# Swelling-induced waviness of a line clamped at its foot

## 1. Premises and conventions

A long resist line stands on a rigid substrate.

- **Axes.** $x$ runs along the line, $y$ across its width and $z$ upward from the foot. The flat line fills $-W/2<y<W/2$ and $0<z<H$. $W$ and $H$ are its dimensions in the swollen state just before buckling.
- **Material.** The swollen network is homogeneous, isotropic and linearly elastic, with Young's modulus $E>0$ and Poisson ratio $0\le\nu\le 1/2$.
- **Swelling.** A free piece of the line would lengthen by the linear fraction $\varepsilon>0$ in each direction. This fraction is small, uniform and unaffected by the deflection. The substrate does not lengthen, so $\varepsilon$ is also the longitudinal mismatch between line and foot.
- **Stress before buckling.** The foot holds the length in $x$. The line is taken as free to expand in $y$ and $z$, so the stress is uniform and uniaxial. The local constraint of the foot on expansion in $y$ is left out of the model.
- **Deflection.** The line bends as a thin Kirchhoff plate with sideways displacement $w(x,z)$ of its mid-plane $y=0$.
- **Edges.** The foot is clamped: $w=0$ and $\partial w/\partial z=0$ at $z=0$. The top edge is free.
- **Loads.** The line is fully immersed, and no load other than the swelling mismatch acts.

Subscripts $x$ and $z$ on $w$ and $u$ denote partial derivatives. Patterns are periodic in $x$, and energies are taken over one period.

## 2. Compression caused by the mismatch

The total longitudinal strain of the flat line is zero. It is the sum of the swelling part $\varepsilon$ and the elastic part, so the elastic part is $-\varepsilon$. With $\sigma_{yy}=\sigma_{zz}=0$, Hooke's law gives

$$\sigma_{xx}=-E\varepsilon .$$

The compressive force per unit height is therefore

$$N=EW\varepsilon. \tag{1}$$

The factor is $E$, and not $E/(1-\nu^2)$, because the line is free to expand in $z$.

## 3. Energy of a small deflection

**Bending part.** In a Kirchhoff plate the layer at distance $y$ from the mid-plane has the bending strains

$$e_{xx}=-y\,w_{xx},\qquad e_{zz}=-y\,w_{zz},\qquad e_{xz}=-y\,w_{xz}.$$

The plane-stress energy density is

$$\frac{E}{2(1-\nu^2)}\left[e_{xx}^2+e_{zz}^2+2\nu e_{xx}e_{zz}+2(1-\nu)e_{xz}^2\right].$$

Integration over the width uses $\int_{-W/2}^{W/2}y^2\,dy=W^3/12$ and gives

$$B[w]=\frac D2\iint\left[w_{xx}^2+w_{zz}^2+2\nu w_{xx}w_{zz}+2(1-\nu)w_{xz}^2\right]dx\,dz, \tag{2}$$

$$D=\frac{EW^3}{12(1-\nu^2)}. \tag{3}$$

The product of the initial stress and the bending strain is odd in $y$, so it integrates to zero.

**Compression part.** A deflection changes the mid-plane strain along $x$ by $u_x+\tfrac12 w_x^2$, where $u$ is the additional displacement along $x$. The initial stress does work on this strain:

$$-N\iint\left(u_x+\tfrac12 w_x^2\right)dx\,dz=-\frac N2\iint w_x^2\,dx\,dz .$$

The $u_x$ term vanishes because $u$ is periodic. The other mid-plane strains do no work against the initial stress, since $\sigma_{zz}=\sigma_{xz}=0$.

The in-plane displacements that accompany $w$ are of second order in its amplitude. Their own elastic energy is then of fourth order and drops out. An independent first-order in-plane displacement would add a non-negative energy that does not couple to $w$ at second order.

To second order the energy change is thus

$$\Delta U=B[w]-N K[w],\qquad K[w]=\frac12\iint w_x^2\,dx\,dz. \tag{4}$$

## 4. Why a trial shape gives an upper bound

The bracket in (2) can be written as

$$(w_{xx}+\nu w_{zz})^2+(1-\nu^2)w_{zz}^2+2(1-\nu)w_{xz}^2 .$$

It is non-negative. It vanishes everywhere only if $w_{zz}=0$, and the clamped foot then forces $w=0$. Hence $B>0$ for every non-zero admissible deflection.

Define, for deflections with $K>0$,

$$R[w]=\frac{B[w]}{K[w]},\qquad N_c=\inf_w R[w]. \tag{5}$$

- If $N<N_c$, then $\Delta U>0$ for every non-zero $w$. For $K>0$ this follows from (5), and for $K=0$ from $B>0$.
- If $N>N_c$, some admissible $w$ has $R[w]<N$, so $\Delta U<0$ and the flat line is unstable.

So $N_c$ is the buckling force per unit height, and by (1) the critical mismatch is $\varepsilon_c=N_c/(EW)$. Any admissible trial shape satisfies $R[w]\ge N_c$. It gives an upper bound on $\varepsilon_c$.

## 5. The trial shape $z^2\cos kx$

Take

$$w=\alpha z^2\cos kx .$$

At $z=0$ both $w$ and $w_z=2\alpha z\cos kx$ vanish, so the shape is admissible. The free edge imposes no condition on a trial shape, because its force and moment conditions follow from minimising the energy. The second derivatives are

$$w_{xx}=-\alpha k^2z^2\cos kx,\qquad w_{zz}=2\alpha\cos kx,\qquad w_{xz}=-2\alpha kz\sin kx .$$

Over a period $\cos^2kx$ and $\sin^2kx$ both average to $1/2$. The bending energy per unit length is therefore

$$\bar B=\frac{D\alpha^2}{4}\int_0^H\left[k^4z^4+4-4\nu k^2z^2+8(1-\nu)k^2z^2\right]dz .$$

The two terms in $k^2z^2$ combine to $(8-12\nu)k^2z^2$. Integration gives

$$\bar B=\frac{D\alpha^2H}{4}\left[4+\left(\frac83-4\nu\right)k^2H^2+\frac{k^4H^4}{5}\right]. \tag{6}$$

For the compression part, $w_x=-\alpha kz^2\sin kx$, so

$$\bar K=\frac{\alpha^2k^2}{4}\int_0^H z^4\,dz=\frac{\alpha^2}{4}\,\frac{k^2H^5}{5}. \tag{7}$$

The amplitude cancels in the quotient. With $q=kH$,

$$R=\frac{D}{H^2}\left[\frac{20}{q^2}+q^2+\frac{40}{3}-20\nu\right]. \tag{8}$$

The term $20/q^2$ comes from bending over the height and favours short waves. The term $q^2$ comes from bending along the line and favours long waves.

## 6. Best wavelength and bound on the mismatch

Complete the square:

$$\frac{20}{q^2}+q^2=\left(q-\frac{\sqrt{20}}{q}\right)^2+2\sqrt{20}.$$

The minimum lies where the square vanishes, at $q^4=20$. The wavelength selected by this family of shapes is

$$\lambda_R=H\,\frac{2\pi}{20^{1/4}}, \tag{9}$$

which is 2.97 times $H$. It does not depend on $W$, $E$ or $\nu$.

Since $2\sqrt{20}=4\sqrt5$, the smallest value of (8) is

$$R_{\min}=\frac{D}{H^2}\left[4\sqrt5+\frac{40}{3}-20\nu\right].$$

Divide by $EW$ and insert (3). The modulus cancels:

$$\boxed{\;\varepsilon_c\le\varepsilon_R=\left(\frac WH\right)^2\frac{4\sqrt5+\frac{40}{3}-20\nu}{12(1-\nu^2)}\;} \tag{10}$$

The constant $4\sqrt5+40/3$ equals 22.3. The bound concerns the mismatch. The wavelength (9) is an estimate, with no bound attached to it.

**The inequality is strict.** Write $\zeta=z/H$ and consider shapes $f(\zeta)\cos kx$ at fixed $q$. If $f=\zeta^2$ attained the infimum, it would make $B-NK$ stationary at $N=N_c$. With $\Lambda=N_cH^2/D$, variations inside $0<\zeta<1$ would then require

$$f''''-2q^2f''+(q^4-\Lambda q^2)f=0 .$$

For $f=\zeta^2$ the left side tends to $-4q^2\ne0$ as $\zeta\to0$. So $\zeta^2$ is not the minimiser, and $\varepsilon_c<\varepsilon_R$.

## 7. Unstable wavelengths above the bound

For $\varepsilon>\varepsilon_R$ a band of wavelengths lowers the energy. By (1), (3) and (8), the condition $R<N$ reads

$$q^2+\frac{20}{q^2}<S,\qquad S=12(1-\nu^2)\,\varepsilon\left(\frac HW\right)^2-\frac{40}{3}+20\nu .$$

Multiplication by $q^2$ gives a quadratic inequality in $q^2$, with the solution

$$\frac S2-\sqrt{\frac{S^2}{4}-20}<q^2<\frac S2+\sqrt{\frac{S^2}{4}-20}. \tag{11}$$

The band closes at $S=2\sqrt{20}$, which is the condition $\varepsilon=\varepsilon_R$. Inside the band instability is proved. Outside it this trial shape decides nothing.

## 8. A second profile as a check on the bound

For a general profile $f(\zeta)$ with $f(0)=f'(0)=0$, define

$$P=\int_0^1 f''^2d\zeta,\quad X=\int_0^1 ff''d\zeta,\quad Q=\int_0^1 f'^2d\zeta,\quad F=\int_0^1 f^2d\zeta .$$

The averaging of section 5 now gives

$$\frac{RH^2}{D}=\frac{P}{Fq^2}+q^2+\frac{2(1-\nu)Q-2\nu X}{F}.$$

Completing the square as before yields $q^4=P/F$ and

$$\varepsilon_c\le\left(\frac WH\right)^2\frac{1}{12(1-\nu^2)}\left[2\sqrt{\frac PF}+\frac{2(1-\nu)Q-2\nu X}{F}\right]. \tag{12}$$

Take $f=\zeta^2+c\,\zeta^3$. Then $f'=2\zeta+3c\zeta^2$ and $f''=2+6c\zeta$, and the integrals are

$$P=4+12c+12c^2,\qquad X=\frac23+2c+\frac{6c^2}{5},$$

$$Q=\frac43+3c+\frac{9c^2}{5},\qquad F=\frac15+\frac c3+\frac{c^2}{7}.$$

The choice $c=0$ returns (10). A negative $c$ reduces the curvature towards the free edge. The choice $c=$ −0.375 gives a wavelength of $2\pi(F/P)^{1/4}=$ 3.34 times $H$. This is longer than (9), so the wavelength estimate depends on the assumed profile. Every value of $c$ gives a valid upper bound through (12), and the lowest one found is the sharpest.

## 9. Numerical illustration

Consider a model line of crosslinked negative resist swollen by an organic developer. Its width is $W=$ 20 nm and its height is $H=$ 120 nm. The Poisson ratio 0.4 and the longitudinal mismatch 0.05 are assumed. The modulus is not needed.

**Threshold.** Equation (10) gives

- $\varepsilon_R=$ 0.0393,
- $\lambda_R=$ 357 nm.

The assumed mismatch exceeds $\varepsilon_R$. Since $\varepsilon_c<\varepsilon_R$, the flat line is unstable in this model.

**Unstable band.** Equation (11) proves instability for wavelengths between 227 nm and 559 nm.

**Height.** Setting $\varepsilon_R$ equal to the assumed mismatch and solving (10) for $H$ gives 106 nm. At the same width, Poisson ratio and mismatch, every taller line is unstable in the model.

**Second profile.** With $c=$ −0.375, equation (12) lowers the upper bound to 0.0335, at a wavelength of 401 nm. The simple bound $\varepsilon_R$ therefore exceeds the model's true threshold by at least 17.3 percent of that threshold.

The step from the profile $\zeta^2$ to $\zeta^2+c\,\zeta^3$ with $c=$ −0.375 is illustrated by plotting $R/(EW)$, the mismatch above which each shape lowers the energy, against the wavelength for $W=$ 20 nm, $H=$ 120 nm and $\nu=$ 0.4. The second profile gives the lower curve, with its minimum at a longer wavelength. The horizontal line marks the assumed mismatch 0.05 and cuts the curve for $\zeta^2$ at the two ends of the band (11).

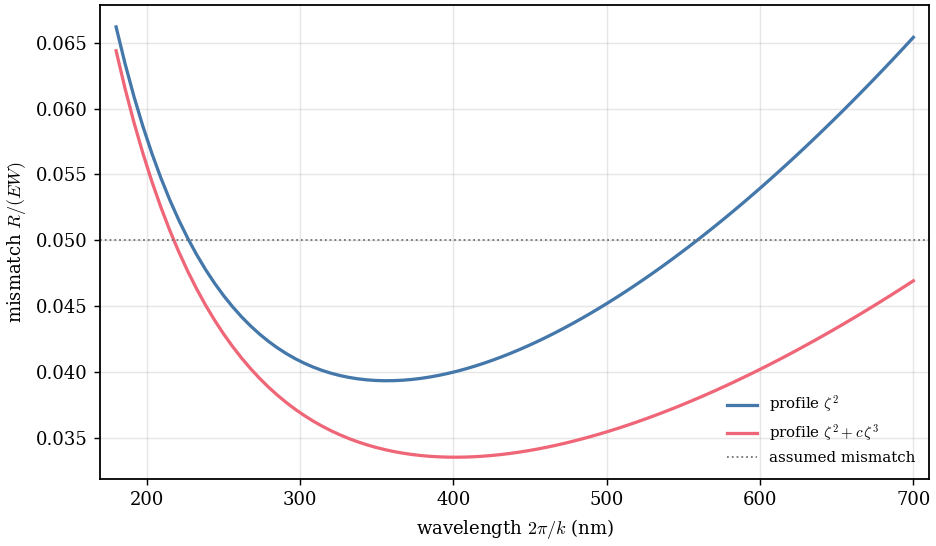

